# Cross-capacitance in a stacked Ge double dot: what it does to the honeycomb

Two quantum dots lie one above the other in two Ge wells. Gate 1 sits above the upper dot (dot 1), and gate 2 sits below the lower dot (dot 2). If each gate couples to its own dot alone, one carrier entering dot 2 shifts the charging line of dot 1 by

$$\Delta_0=\frac{e\,C_m}{C_{g1}C_2}$$

along the axis of gate 1. Here $C_m$ is the capacitance between the dots, $C_{g1}$ that between gate 1 and dot 1, and $C_2$ the total capacitance of dot 2. This tutorial drops the assumption that each gate couples to one dot and derives what replaces $\Delta_0$.

## Conventions and premises

- Dot $i$ holds $N_i$ holes, each of charge $+e$, with $e>0$.
- A more negative gate voltage $V_j$ attracts holes, so the gate coordinates are $v_j=-V_j$.
- The capacitances depend neither on the voltages nor on $N_i$. The energy is electrostatic; orbital level spacings are left out of the model.
- Reservoirs and all other conductors are grounded, and the source-drain bias tends to zero.
- $X_{21}$ is the capacitance between gate 1 and dot 2, and $X_{12}$ that between gate 2 and dot 1. The first index names the dot, the second the gate.
- $C_1$ and $C_2$ are totals. Each includes $C_m$, the coupling to both gates and the coupling to grounded conductors.

Collect the capacitances in two matrices:

$$\mathbf C=\begin{pmatrix}C_1&-C_m\\-C_m&C_2\end{pmatrix},\qquad
\mathbf G=\begin{pmatrix}C_{g1}&X_{12}\\X_{21}&C_{g2}\end{pmatrix}.$$

The assumption under study is that $\mathbf G$ is diagonal: $X_{12}=X_{21}=0$.

## From charges to energies

Charge balance on the dots reads $\mathbf C\boldsymbol\phi=e\mathbf N-\mathbf G\mathbf v$, where $\boldsymbol\phi$ holds the dot potentials. The work needed to charge the dots at fixed gate voltages is the integral of potential over charge. Because $\mathbf C^{-1}$ is symmetric, this work does not depend on the order of charging, and

$$U(\mathbf N)=\frac{e^2}{2}\,\mathbf N^{T}\mathbf C^{-1}\mathbf N-e\,\mathbf N^{T}\mathbf C^{-1}\mathbf G\,\mathbf v .$$

With $D=C_1C_2-C_m^2$, the inverse is

$$\mathbf C^{-1}=\frac1D\begin{pmatrix}C_2&C_m\\C_m&C_1\end{pmatrix}.$$

The charging energies are therefore

$$E_{c1}=\frac{e^2C_2}{D},\qquad E_{c2}=\frac{e^2C_1}{D},\qquad E_{cm}=\frac{e^2C_m}{D}.$$

$\mathbf G$ does not appear in them. At given totals $C_1$, $C_2$ and given $C_m$, cross-capacitance leaves all three energies unchanged. What it changes is the conversion from energy to gate voltage.

## Where the assumption enters

The energy for adding the $N_1$-th hole to dot 1 is $\mu_1=U(N_1,N_2)-U(N_1-1,N_2)$, which gives

$$\mu_1=\left(N_1-\tfrac12\right)E_{c1}+N_2E_{cm}-e\,(\alpha_{11}v_1+\alpha_{12}v_2),$$

with the lever arms $\boldsymbol\alpha=\mathbf C^{-1}\mathbf G$. Written out, the two that concern dot 1 are

$$\alpha_{11}=\frac{C_2C_{g1}+C_mX_{21}}{D},\qquad
\alpha_{12}=\frac{C_2X_{12}+C_mC_{g2}}{D}.$$

The charging line of dot 1 is the straight line $\mu_1=0$. When $N_2$ rises by one, $\mu_1$ rises by $E_{cm}$. At fixed $v_2$, gate 1 must compensate with $\Delta=E_{cm}/(e\alpha_{11})$.

This is the step that uses the assumption. Setting $X_{21}=0$ leaves $\alpha_{11}=C_2C_{g1}/D$, the factor $D$ cancels, and $\Delta=\Delta_0$ follows.

## The first correction

Keep $X_{21}$ and the same step gives

$$\Delta=\frac{e\,C_m}{C_2C_{g1}+C_mX_{21}}=\frac{\Delta_0}{1+\varepsilon},\qquad
\varepsilon=\frac{C_m}{C_2}\,\frac{X_{21}}{C_{g1}}.$$

To first order in the cross-capacitance,

$$\Delta\approx\Delta_0\,(1-\varepsilon).$$

The remainder follows from the identity $1/(1+\varepsilon)=1-\varepsilon+\varepsilon^2/(1+\varepsilon)$.

Each factor of $\varepsilon$ has a plain meaning. Gate 1 acts on dot 1 directly through $C_{g1}$. It also induces a charge on dot 2 through $X_{21}$, and the fraction $C_m/C_2$ of this charge acts on dot 1 like charge induced there directly: $\alpha_{11}=(C_2/D)\,[C_{g1}+(C_m/C_2)X_{21}]$. Both routes pull in the same direction, so gate 1 is stronger than $C_{g1}$ alone suggests, and a smaller voltage step compensates the extra hole.

The other cross-capacitance, $X_{12}$, is absent from $\Delta$ because gate 2 is held fixed. It enters $\alpha_{12}$ and so changes the slope of the line.

**What is held fixed.** The correction above compares two formulas at the same total $C_2$. A different question is what happens when $X_{21}$ is added to a device whose other capacitors stay as they are. Then $C_2$ grows too, from $C_2'=C_2-X_{21}$, and

$$\Delta=\frac{eC_m}{C_{g1}C_2'+X_{21}(C_{g1}+C_m)}.$$

The first relative correction is now $-X_{21}(C_{g1}+C_m)/(C_{g1}C_2')$. The rest of this text keeps the totals fixed.

## The triple points move differently

The line shift at fixed $v_2$ is not the distance between the two triple points of a pair. At the first triple point, the states $(N_1,N_2)$, $(N_1+1,N_2)$ and $(N_1,N_2+1)$ have equal energy. At the second, $(N_1+1,N_2+1)$ replaces $(N_1,N_2)$. Going from the first to the second, both addition energies gain $E_{cm}$, and the gates must supply it to both dots:

$$e\,\boldsymbol\alpha\,\boldsymbol\delta=E_{cm}\begin{pmatrix}1\\1\end{pmatrix}
\quad\Rightarrow\quad
\mathbf G\,\boldsymbol\delta=\frac{E_{cm}}{e}\begin{pmatrix}S_1\\S_2\end{pmatrix},\qquad S_i=C_i-C_m .$$

$S_i$ is the capacitance of dot $i$ to everything except the other dot. For $\det\mathbf G=C_{g1}C_{g2}-X_{12}X_{21}\neq0$, the separation is

$$\delta_1=\frac{E_{cm}}{e}\,\frac{C_{g2}S_1-X_{12}S_2}{\det\mathbf G},\qquad
\delta_2=\frac{E_{cm}}{e}\,\frac{C_{g1}S_2-X_{21}S_1}{\det\mathbf G}.$$

The product $X_{12}X_{21}$ is of second order, so to first order

$$\delta_1\approx\frac{E_{cm}S_1}{eC_{g1}}\left(1-\frac{X_{12}S_2}{C_{g2}S_1}\right).$$

Along the gate 1 axis, the line shift is corrected by $X_{21}$, while the triple-point separation is corrected in first order by $X_{12}$. One correction factor cannot serve for both.

## Size in the stacked Ge double dot

The following capacitances are assumed parameters of a model stack, with strong coupling between the dots. The results belong to this model.

| Assumed capacitance | Value (fF) |
|---|---|
| between the dots, $C_m$ | 0.06 |
| gate 1 to dot 1, $C_{g1}$ | 0.01 |
| gate 2 to dot 2, $C_{g2}$ | 0.008 |
| gate 1 to dot 2, $X_{21}$ | 0.003 |
| gate 2 to dot 1, $X_{12}$ | 0.002 |
| dot 1 to grounded conductors | 0.016 |
| dot 2 to grounded conductors | 0.019 |

Adding up the capacitors on each dot gives $C_1=$ 0.0880 fF and $C_2=$ 0.0900 fF. The charging energies are $E_{c1}=$ 3.34 meV and $E_{c2}=$ 3.26 meV, and the mutual energy is $E_{cm}=$ 2.23 meV.

The two factors of the correction are $C_m/C_2=$ 0.667 and $X_{21}/C_{g1}=$ 0.300. Their product is $\varepsilon=$ 0.200, so the first correction lowers the line shift by 20 %. With all orders kept, the reduction is 16.7 %.

The plot below shows the line shift $\Delta$ against $X_{21}$, with $C_m=$ 0.06 fF, $C_{g1}=$ 0.01 fF and the total $C_2=$ 0.0900 fF held fixed. Both curves start from $\Delta_0$ with the same slope, but the first-order line then falls below the full result, and the gap widens as $X_{21}$ grows.

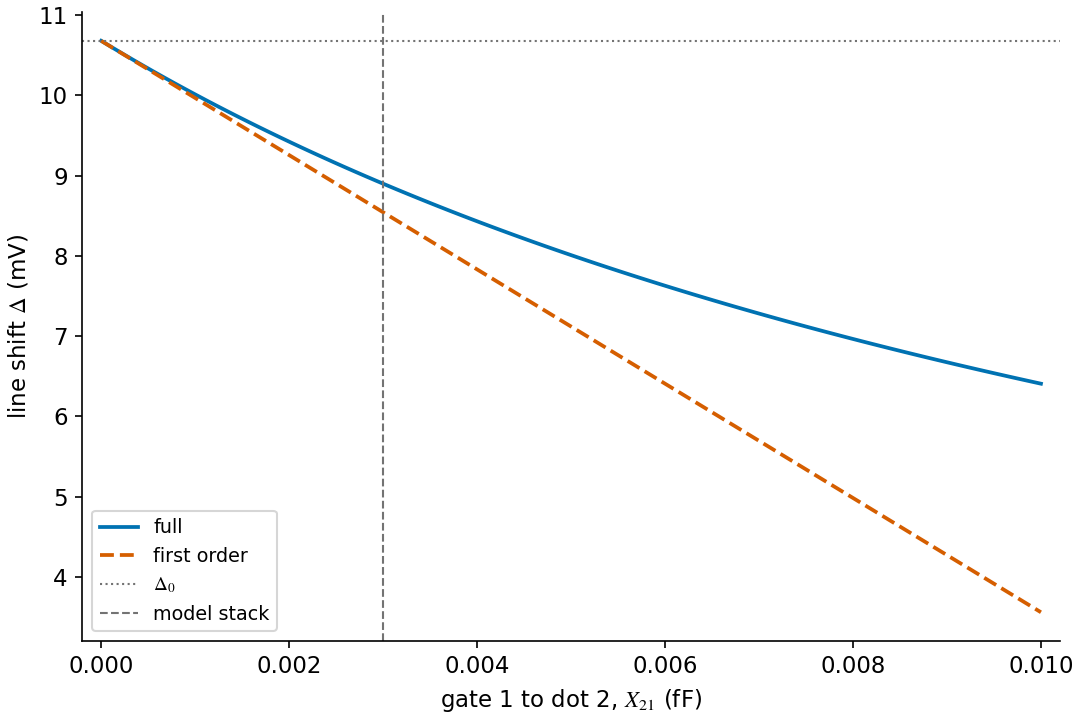

| Quantity | Diagonal $\mathbf G$ (mV) | First order (mV) | Full $\mathbf G$ (mV) |
|---|---|---|---|
| line shift $\Delta$ | 10.7 | 8.54 | 8.90 |
| triple points, $\delta_1$ | 6.23 | 4.56 | 4.93 |
| triple points, $\delta_2$ | 8.34 | 6.01 | 6.50 |

In the last row, the first-order factor is $1-X_{21}S_1/(C_{g1}S_2)$, which follows from $\delta_2$ in the same way as the factor for $\delta_1$.

The coupling between the dots enters $\varepsilon$ through $C_m/C_2$. Since $C_2=C_m+S_2$, this fraction approaches 1 when the coupling between the dots outweighs all other coupling of dot 2. The correction then approaches its upper bound $X_{21}/C_{g1}$. For weakly coupled dots, $C_m\ll C_2$, the effect of the same gate crosstalk on the relative line shift is suppressed by $C_m/C_2$.

## Reading the correction from a stability diagram

**The ratio that survives.** Extend two neighbouring charging lines of dot 1 at the same $N_2$. Their spacing along $v_1$ at fixed $v_2$ is

$$P=\frac{E_{c1}}{e\alpha_{11}}=\frac{eC_2}{C_2C_{g1}+C_mX_{21}}.$$

The lever arm cancels in the ratio of shift to spacing:

$$\frac{\Delta}{P}=\frac{E_{cm}}{E_{c1}}=\frac{C_m}{C_2}.$$

This holds for any cross-capacitance within the stated premises. In the model stack, $P=$ 13.4 mV and $\Delta/P=$ 0.667. By contrast, inserting the full shift and the true $C_{g1}$ into the formula for $\Delta_0$ would give $C_m/C_2=$ 0.556, which is too small by the factor $1+\varepsilon$.

**The honeycomb translations.** The pattern repeats when one hole is added to dot 1 and the gates move by a vector $\mathbf a_1$ that restores both addition energies. This requires $\mathbf G\mathbf a_1=e(1,0)^T$. Likewise, $\mathbf G\mathbf a_2=e(0,1)^T$ for dot 2. Hence

$$\mathbf a_1=\frac{e}{\det\mathbf G}\begin{pmatrix}C_{g2}\\-X_{21}\end{pmatrix},\qquad
\mathbf a_2=\frac{e}{\det\mathbf G}\begin{pmatrix}-X_{12}\\C_{g1}\end{pmatrix}.$$

The second components of the two vectors give $X_{21}/C_{g1}=-a_{1,2}/a_{2,2}$, where the second index denotes the gate axis. Together with the ratio above,

$$\varepsilon=-\frac{\Delta}{P}\,\frac{a_{1,2}}{a_{2,2}} .$$

For the model stack, $a_{1,2}=$ −6.50 mV and $a_{2,2}=$ 21.7 mV. These values return $\varepsilon=$ 0.200, in agreement with the value computed from the capacitances.

The procedure for a measured diagram that meets the premises is then:

1. Measure $\Delta$ and $P$ along gate 1 at fixed gate 2. Their ratio is $C_m/C_2$.
2. Measure the translations $\mathbf a_1$ and $\mathbf a_2$ between equivalent triple points. Use them as the columns of a matrix $\mathbf A$; then $\mathbf G=e\mathbf A^{-1}$ contains all four gate capacitances.
3. Form $\varepsilon$. It states how far the formula with a diagonal $\mathbf G$ misses the line shift: $\Delta_0/\Delta=1+\varepsilon$.